**Student:** The Wilson–Feher formulas get a donor's hyperfine constant and $g$ shift by moving the electron between valleys, as though strain left its envelope alone. Why should I accept that?

**Lecturer:** It is an assumption, so let us derive them in a way that lets us drop it. Take six orthogonal silicon valleys and uniaxial stress along $z=[001]$, with tension positive. Write $D=6\Delta_c$ for the unstrained $A_1$–$E$ splitting and $x=\Xi_u(e_{zz}-e_{xx})/(3\Delta_c)$, where $\Xi_u$ is the uniaxial deformation potential. Apart from a common shift, the valley energies are $v_z=xD/3$ for the two $z$ valleys and $-xD/6$ for the other four.

Give each valley $j$ the same ladder of envelope levels $n$, at energies $\epsilon_n$ above 1s, with real amplitudes $f_n$ at the nucleus. Model the central cell as an attraction $-U|c\rangle\langle c|$ with $\langle c|j,n\rangle=f_n$. Take $U$, $f_n$ and $\epsilon_n$ independent of strain, and put the electron in the ground state $\psi$. Its contact constant $A$ is proportional to $C^2$, where $C=\langle c|\psi\rangle$.

**Student:** Can you solve that with the whole ladder?

**Lecturer:** At energy $-b$, the Schrödinger equation gives $\psi_{jn}=UCf_n/(b+v_j+\epsilon_n)$. Define $M_k(y)=\sum_n f_n^2/(y+\epsilon_n)^k$. Self-consistency of $C$ and normalisation then give

$$U\sum_j M_1(b+v_j)=1,\qquad A\propto\frac1S,\qquad P=\frac{2M_2(b+v_z)}{S},\tag{1}$$

where $S=\sum_j M_2(b+v_j)$ and $P$ is the population of the $z$ pair. At $x=0$ the $E$ states have $C=0$ and stay at zero energy, so $b=D$ fixes $U$.

Let all levels of a valley share one strain-independent axial $g$ tensor. Averaging over valleys, to first order in its anisotropy,

$$g-g_0=(g_\parallel-g_\perp)\left(P-\tfrac13\right)\left(1-\tfrac32\sin^2\theta\right),$$

with $g_0=(g_\parallel+2g_\perp)/3$ and $\theta$ the angle between the field and $z$.

**Student:** Where does the assumption enter?

**Lecturer:** Here: discard every level above 1s, so that $M_k=f_1^2/y^k$. The first of equations (1) becomes a quadratic, with ground-state root $b=\tfrac D2(1-x/6+R)$, where $R=\sqrt{1+x/3+x^2/4}$. The other two give the Wilson–Feher results,

$$\frac{A}{A_0}=\frac12\left[1+\frac{1+x/6}{R}\right],\qquad P-\frac13=\frac16\left[1-\frac{1+3x/2}{R}\right],$$

with $A_0$ the unstrained value. The ratio $A/A_0$ tends to $1/3$ as $x\to-\infty$ and to $2/3$ as $x\to+\infty$. At small $x$, $A/A_0\simeq1-x^2/18$ and $P-\tfrac13\simeq-2x/9$.

**Student:** But I insert the true splitting $D$. Haven't the higher levels been absorbed already?

**Lecturer:** A constant added to $M_1$ can be absorbed in $U$. Its energy dependence cannot, since $M_2=-M_1'$ sets the populations. Define

$$r_n=\frac{D}{D+\epsilon_n},\qquad w_n=\frac{f_n^2}{(D+\epsilon_n)^2M_2(D)}.$$

Here $w_n$ is the probability of level $n$ in the unstrained ground state; angle brackets will denote averages with these weights. Put $b+v_j=D(1+u_j)$ and expand to second order:

$$M_1(D+Du)=M_1(D)-DM_2(D)\left[u-\langle r\rangle u^2\right],$$

$$M_2(D+Du)=M_2(D)\left[1-2\langle r\rangle u+3\langle r^2\rangle u^2\right].$$

The valley mean of $v_j$ vanishes, and that of $u_j^2$ is $x^2/18$ to this order. The first of equations (1) therefore requires the mean of $u_j$ to be $\langle r\rangle x^2/18$. Inserting this into $S$, and using $u_z\simeq x/3$ in $P$,

$$P-\frac13=-\frac{2x}{9}\langle r\rangle+O(x^2),\qquad \frac{A}{A_0}=1-K\frac{x^2}{18}+O(x^3),$$

$$K=3\langle r^2\rangle-2\langle r\rangle^2.$$

With 1s alone, $\langle r\rangle=K=1$.

**Student:** So the higher levels just weaken both responses.

**Lecturer:** They weaken the $g$ slope by the fraction $\eta=1-\langle r\rangle=\sum_n w_n(1-r_n)$, which is positive. For the hyperfine curvature, rearranging gives

$$K-1=\sum_n w_n(1-r_n)(1-3r_n)-2\eta^2.$$

The sum is the correction of first order in the higher levels' weights. Levels with $\epsilon_n>2D$ raise it, and those with $0<\epsilon_n<2D$ lower it.

**Student:** How large is this for arsenic in silicon?

**Lecturer:** Take the splitting $D$ as 22 meV. Model the ladder as hydrogenic, with an assumed isotropic mass of 0.3 electron masses and the compiled room-temperature dielectric constant 11.7 (Ioffe Institute). The effective Rydberg $E_R$ is then 29.8 meV. With $B=1+D/E_R$, the hydrogenic $s$ states and their continuum give

$$M_k(D)=\frac{f_1^2}{E_R^k}\left[\sum_{n=1}^\infty\frac{n^{-3}}{(B-n^{-2})^k}+\int_0^\infty\frac{q\,dq}{(1-e^{-2\pi/q})(B+q^2)^k}\right].$$

The sum $M_1$ needs a high-energy cutoff, which goes into $U$ at fixed $D$, while $M_2$, $M_3$ and $M_4$ converge without one.

In this model the 1s weight is 0.819. From $\langle r^k\rangle=D^kM_{k+2}(D)/M_2(D)$ we get $\langle r\rangle$ = 0.865 and $\langle r^2\rangle$ = 0.835. The $g$ slope falls by 14%. The hyperfine curvature rises by 1.1%, a smaller change because the first-order sum, 0.047, is largely cancelled by $2\eta^2$ = 0.037.

**Student:** Then I'll refit $\Xi_u$ and keep the old formulas.

**Lecturer:** At fixed $D$, your fit to the $g$ slope would return $\langle r\rangle\Xi_u$, and your fit to the hyperfine curvature $\sqrt K\,\Xi_u$. But

$$K-\langle r\rangle^2=3\left(\langle r^2\rangle-\langle r\rangle^2\right)$$

is three times a variance, so it is positive once any higher level carries weight. No single rescaling repairs both formulas. In our model of Si:As, the two fits would give 0.865 and 1.005 times the true $\Xi_u$.

The ratio of fitted to true $\Xi_u$ is plotted for both fits against $D/E_R$, the only parameter on which it depends for the hydrogenic ladder; our Si:As sits at $D/E_R$ = 0.74. Both curves approach the Wilson–Feher value of 1 as $D\to0$. As the splitting grows, $\langle r\rangle$ falls steadily, while $\sqrt K$ stays close to 1 up to $D\approx E_R$ and only then drops, always remaining above $\langle r\rangle$.

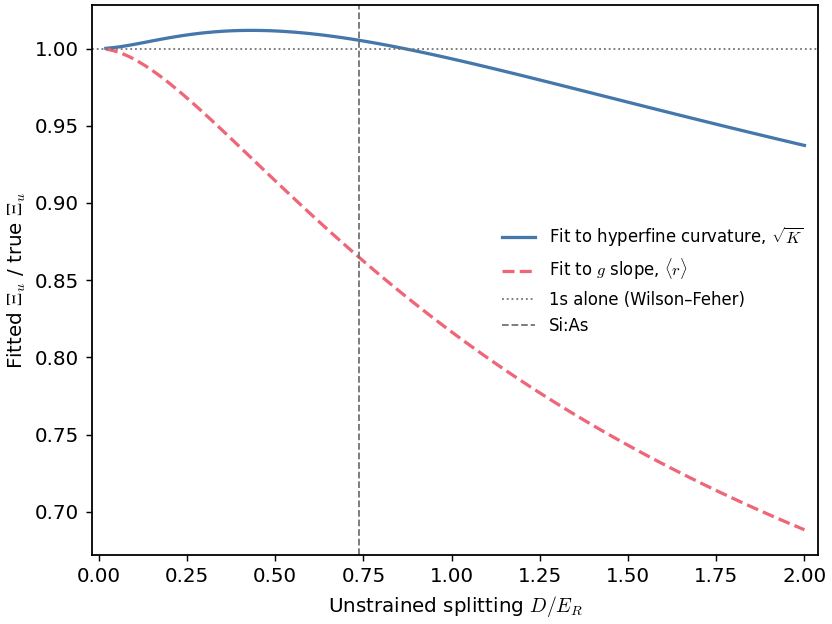

